\section*{Transfer of wafer topography to a spinning adhesive surface}

\textbf{Student:} An adhesive is spun over a wafer with dicing streets. How much of the street pattern reappears on the free surface, and from which premises does the answer follow?

\textbf{Lecturer:} Let $x$ point radially outward and $z$ upward from the mean plane of the substrate. The substrate is at $z=b(x)$, the free surface at $z=s(x,t)$, and the local film thickness is $H=s-b$. The mean of $H$ over one wavelength is $h$. The premises are these.
\begin{itemize}
\item The adhesive is Newtonian with constant density $\rho$, viscosity $\eta$ and surface tension $\gamma$. Nothing evaporates.
\item The film is thin compared with the lateral scale, $hk\ll 1$, where $k$ is the wavenumber of the topography. Inertia, the Coriolis force, gravity and air drag are left out.
\item The streets run perpendicular to the radius, so the topography varies along the flow.
\item The wavelength is short compared with the radius $r$, $kr\gg1$. Over a few wavelengths the wafer is then treated as a straight strip with the constant centrifugal force per volume
\begin{equation}
f=\rho\omega^2 r ,
\label{eq:force}
\end{equation}
where $\omega$ is the angular speed.
\item The topography is shallow. The precise condition will come out of the linearisation.
\end{itemize}

\textbf{Student:} Where does surface tension enter, if the force driving the flow is centrifugal?

\textbf{Lecturer:} Through the pressure. For small slopes the curvature of the surface is $\partial^2 s/\partial x^2$, and the Young--Laplace law gives the liquid pressure relative to the ambient,
\begin{equation}
p=-\gamma\,\frac{\partial^2 s}{\partial x^2}.
\label{eq:pressure}
\end{equation}
The sign follows from a crest: there the second derivative is negative and the pressure is raised. In a thin film without gravity, $p$ does not depend on $z$. The radial force balance is therefore
\begin{equation}
\eta\,\frac{\partial^2 u}{\partial z^2}=\frac{\partial p}{\partial x}-f=-G,
\qquad
G=f+\gamma\,\frac{\partial^3 s}{\partial x^3},
\label{eq:balance}
\end{equation}
with $u$ the radial velocity. $G$ is the total driving force per volume, and it is constant across the film.

\textbf{Student:} And the boundary conditions?

\textbf{Lecturer:} The liquid sticks to the substrate, so $u=0$ at $z=b$. The free surface carries no shear, so $\partial u/\partial z=0$ at $z=s$. With $\zeta=z-b$, one integration of \eqref{eq:balance} and the second condition give $\partial u/\partial\zeta=G(H-\zeta)/\eta$. A second integration and the first condition give
\begin{equation}
u=\frac{G}{\eta}\left(H\zeta-\frac{\zeta^2}{2}\right).
\label{eq:velocity}
\end{equation}
The flux per unit width is the integral over the thickness:
\begin{equation}
q=\int_0^H u\,d\zeta
=\frac{G}{\eta}\left(\frac{H^3}{2}-\frac{H^3}{6}\right)
=\frac{H^3}{3\eta}\left(f+\gamma\,\frac{\partial^3 s}{\partial x^3}\right).
\label{eq:flux}
\end{equation}

\textbf{Student:} I would expect faster spinning to flatten the surface. Doesn't a stronger force wipe out the pattern?

\textbf{Lecturer:} Test that with mass conservation. Since $b$ does not move,
\begin{equation}
\frac{\partial s}{\partial t}+\frac{\partial q}{\partial x}=0 .
\label{eq:mass}
\end{equation}
In the steady state $q$ is the same at every $x$. Now set $\gamma=0$ in \eqref{eq:flux}. A constant $q$ with a constant $f$ requires a constant $H$, so $s=b+h$. The surface is then a full copy of the substrate, shifted upward by $h$. The centrifugal force favours copying, and any flattening must come from the surface tension term.

\textbf{Student:} Then how do the two compete?

\textbf{Lecturer:} Take one sinusoidal component of the topography. In complex notation, with the real part understood,
\begin{equation}
b=B\,e^{ikx},\qquad s=h+A\,e^{ikx},\qquad H=h+(A-B)\,e^{ikx}.
\label{eq:ansatz}
\end{equation}
Three derivatives of $s$ give $(ik)^3A\,e^{ikx}=-ik^3A\,e^{ikx}$. To first order in the amplitudes, $H^3=h^3+3h^2(A-B)e^{ikx}$. Inserting both in \eqref{eq:flux} and keeping first-order terms gives
\begin{equation}
q=\frac{fh^3}{3\eta}+q_1e^{ikx},\qquad
q_1=\frac{h^2}{3\eta}\left[3f(A-B)-i\gamma hk^3A\right].
\label{eq:linear}
\end{equation}
The first term is the flux of a flat film. The second varies with $x$, so a steady state requires $q_1=0$.

\textbf{Student:} The viscosity sits in the prefactor. Does it drop out?

\textbf{Lecturer:} It does, because it divides both contributions to $q_1$. The condition $q_1=0$ reads
\begin{equation}
3f(A-B)=i\gamma hk^3A .
\label{eq:steady}
\end{equation}
Divide by $3f$ and collect the terms in $A$:
\begin{equation}
\frac{A}{B}=\frac{1}{1-iN},\qquad
N=\frac{\gamma hk^3}{3f}=\frac{\gamma hk^3}{3\rho\omega^2r}.
\label{eq:complex}
\end{equation}
The number $N$ has no dimension: $\gamma hk^3$ and $\rho\omega^2r$ are both forces per volume.

\textbf{Student:} Why isn't the amplitude ratio simply $1/(1+N)$?

\textbf{Lecturer:} Because the two effects are a quarter period out of phase. The third derivative of a cosine is a sine, which is what the factor $i$ records. The modulus of the denominator is $|1-iN|=\sqrt{1+N^2}$, so the amplitude ratio is
\begin{equation}
T=\left|\frac{A}{B}\right|
=\left[1+\left(\frac{\gamma hk^3}{3\rho\omega^2r}\right)^2\right]^{-1/2}.
\label{eq:result}
\end{equation}

\textbf{Student:} If there is a phase, the surface crests should not sit above the substrate crests. Which way do they move?

\textbf{Lecturer:} The phase of $1/(1-iN)$ is $\varphi=\arctan N$. For real $B>0$ the real profiles are
\begin{equation}
b=B\cos kx,\qquad s-h=TB\cos(kx+\varphi).
\label{eq:profiles}
\end{equation}
A surface crest lies where $kx=-\varphi$. It is displaced by $\varphi/k$ toward negative $x$, which is inward, against the flow.

You can check \eqref{eq:profiles} without complex numbers. The real form of the steady condition is $3f(s-h-b)+\gamma h\,\partial^3s/\partial x^3=0$. Since the third derivative of $\cos(kx+\varphi)$ is $k^3\sin(kx+\varphi)$, it becomes
\begin{equation}
T\left[\cos(kx+\varphi)+N\sin(kx+\varphi)\right]=\cos kx .
\label{eq:check}
\end{equation}
With $N=\tan\varphi$ and $T=\cos\varphi$, the left side is $\cos\varphi\cos(kx+\varphi)+\sin\varphi\sin(kx+\varphi)$. By the addition theorem this equals $\cos kx$, as required.

\textbf{Student:} You promised a precise meaning of ``shallow''. Is it enough that $|B|$ is small compared with $h$?

\textbf{Lecturer:} Two relative changes were treated as small: that of the thickness and that of the driving force. From \eqref{eq:complex}, $A-B=iNB/(1-iN)$, so the thickness changes by the relative amount
\begin{equation}
\frac{|A-B|}{h}=\frac{N}{\sqrt{1+N^2}}\,\frac{|B|}{h}<\frac{|B|}{h}.
\label{eq:thicknesschange}
\end{equation}
By \eqref{eq:steady}, the relative change of the driving force, $\gamma k^3|A|/f$, is three times as large. Both are therefore small if
\begin{equation}
\frac{3|B|}{h}\ll1 .
\label{eq:shallow}
\end{equation}
The slope condition $k|B|\ll1$ then follows from $hk\ll1$.

\textbf{Student:} My stronger objection is the word ``steady''. A spinning film keeps getting thinner. How can its surface be steady?

\textbf{Lecturer:} Compare two rates. First, the rate at which a surface ripple adjusts. Put \eqref{eq:linear} into \eqref{eq:mass}, which gives $dA/dt=-ikq_1$. Let $A_s$ be the steady amplitude from \eqref{eq:complex} and write $A=A_s+D$. The steady part contributes nothing to $q_1$, so at fixed $h$
\begin{equation}
\frac{dD}{dt}=-\left(\Gamma+i\,\frac{kh^2f}{\eta}\right)D,\qquad
\Gamma=\frac{\gamma h^3k^4}{3\eta}.
\label{eq:decay}
\end{equation}
The imaginary part makes the deviation travel. The real part makes it decay at the rate $\Gamma$, so the steady pattern is stable.

Second, the thinning rate. It comes from the radial spreading that the straight strip omits. For a flat film on the whole disc, $q=\rho\omega^2rh^3/(3\eta)$, and mass conservation in polar coordinates gives
\begin{equation}
\frac{dh}{dt}=-\frac1r\frac{\partial(rq)}{\partial r}
=-\frac{2\rho\omega^2h^3}{3\eta},
\qquad
E=-\frac1h\frac{dh}{dt}=\frac{2\rho\omega^2h^2}{3\eta}.
\label{eq:thinning}
\end{equation}
The ratio of the two rates is again free of viscosity:
\begin{equation}
\frac{\Gamma}{E}=\frac{\gamma hk^4}{2\rho\omega^2}=\frac32\,Nkr .
\label{eq:rates}
\end{equation}

\textbf{Student:} A large ratio says that the ripple adjusts quickly. Does it also bound the lag behind a moving target?

\textbf{Lecturer:} Let $h$ in the strip drift at the relative rate $E$. Since $N$ is proportional to $h$, differentiating $A_s=B/(1-iN)$ gives
\begin{equation}
\frac1{A_s}\frac{dA_s}{dt}=-\frac{iN}{1-iN}\,E ,
\label{eq:drift}
\end{equation}
whose modulus is smaller than $E$. The drift adds $-dA_s/dt$ to the right side of \eqref{eq:decay}. Over a time in which $\Gamma$ and $E$ change little, the initial deviation dies out and $|D|$ settles at or below $|dA_s/dt|/\Gamma$, which is less than $|A_s|E/\Gamma$. So the extra premise is $\Gamma/E\gg1$. Under it, once the initial deviation has died out, $|D|$ is small compared with $|A_s|$, and \eqref{eq:result} applies with the current value of $h$. ``Steady'' means steady relative to the slow thinning.

\textbf{Student:} Let me test the limits. What happens for very long and very short wavelengths?

\textbf{Lecturer:} Within the premises, $N$ grows as $k^3$. For $N\ll1$ the ratio $T$ tends to 1 and the surface copies the substrate. For $N\gg1$ it tends to $1/N$ and the surface flattens. The two regimes meet at $N=1$, where $T=1/\sqrt2$ and
\begin{equation}
k_c=\left(\frac{3\rho\omega^2r}{\gamma h}\right)^{1/3}.
\label{eq:crossover}
\end{equation}
Raising $\omega$ or $r$ lowers $N$ and raises $T$. At equal $h$, a street near the wafer edge is thus copied more fully than the same street near half the radius.

\textbf{Student:} But a dicing street is a trench with walls, not a cosine. What do I insert for $k$?

\textbf{Lecturer:} Equation \eqref{eq:steady} is linear, so a shallow profile can be split into Fourier components, each with its own $A/B$ from \eqref{eq:complex}. The components that satisfy $hk\ll1$, $kr\gg1$ and $\Gamma/E\gg1$ are covered by the derivation. For a street of width $w$, take the component whose trough, measured between zero crossings, is as wide as the street. Its half-wavelength is $w$, so
\begin{equation}
k=\frac{\pi}{w}.
\label{eq:street}
\end{equation}
The number we get describes this component, not the complete trench profile.

\textbf{Student:} Then put in numbers for streets 500 $\mu$m wide near the wafer edge.

\textbf{Lecturer:} Consider a model adhesive with an assumed surface tension of 0.03 N/m and an assumed density of 1000 kg/m$^3$. The wafer has a radius of 150 mm, and the street lies at $r=$ 140 mm. The wafer turns 5 times per second, the current mean thickness is 30 $\mu$m, and the chosen component has the amplitude $B=$ 0.5 $\mu$m. The initial deviation of the surface has died out. The steps are:
\begin{itemize}
\item The wavenumber from \eqref{eq:street} is 6.28 mm$^{-1}$.
\item The angular speed is $\omega=$ 31.4 s$^{-1}$, and \eqref{eq:force} gives $f=$ 0.138 N/cm$^3$.
\item Equation \eqref{eq:complex} gives $N=$ 0.539.
\item Equation \eqref{eq:result} gives $T=$ 0.880.
\end{itemize}
The surface ripple has the amplitude $TB=$ 0.440 $\mu$m, and its crests are displaced inward by 78.6 $\mu$m.

\textbf{Student:} Do these inputs respect the premises?

\textbf{Lecturer:} Check them one by one. The thin-film parameter is $hk=$ 0.188, and its square is 0.036. The shallowness parameter is $3B/h=$ 0.050. The strip parameter is $kr=$ 880, and the rate ratio is $\Gamma/E=$ 711. The first two parameters are below 0.2, and the last two are above 100.

\textbf{Student:} So in this model most of the street component survives on the adhesive surface, and spinning faster at the same thickness would preserve more of it.

\textbf{Lecturer:} Yes. The first statement is the value of $T$, and the second follows from $N\propto\omega^{-2}$ at fixed $h$.

The amplitude ratio $T$ climbs toward 1 as the wafer spins faster, and at every rotation rate plotted it is higher at $r=$ 140 mm than at $r=$ 70 mm. Both curves are for the model adhesive at a fixed mean thickness $h=$ 30 $\mu$m and a street width $w=$ 500 $\mu$m. Each crosses from the flattening regime to the copying regime at the horizontal line $T=1/\sqrt2$, where $N=1$, and the street nearer the edge does so at a lower rotation rate.

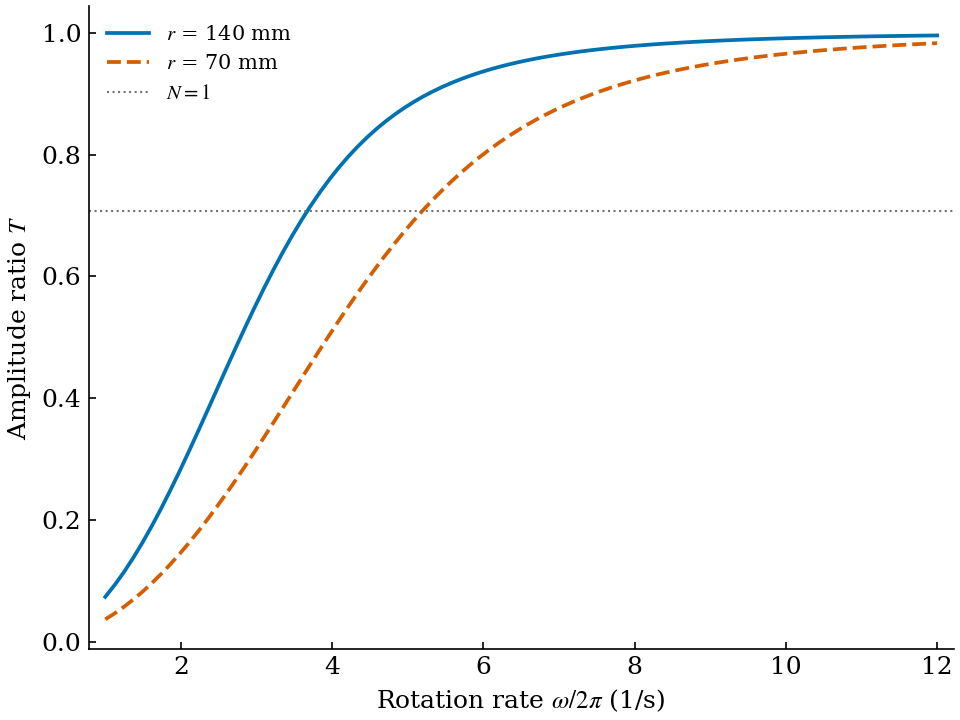

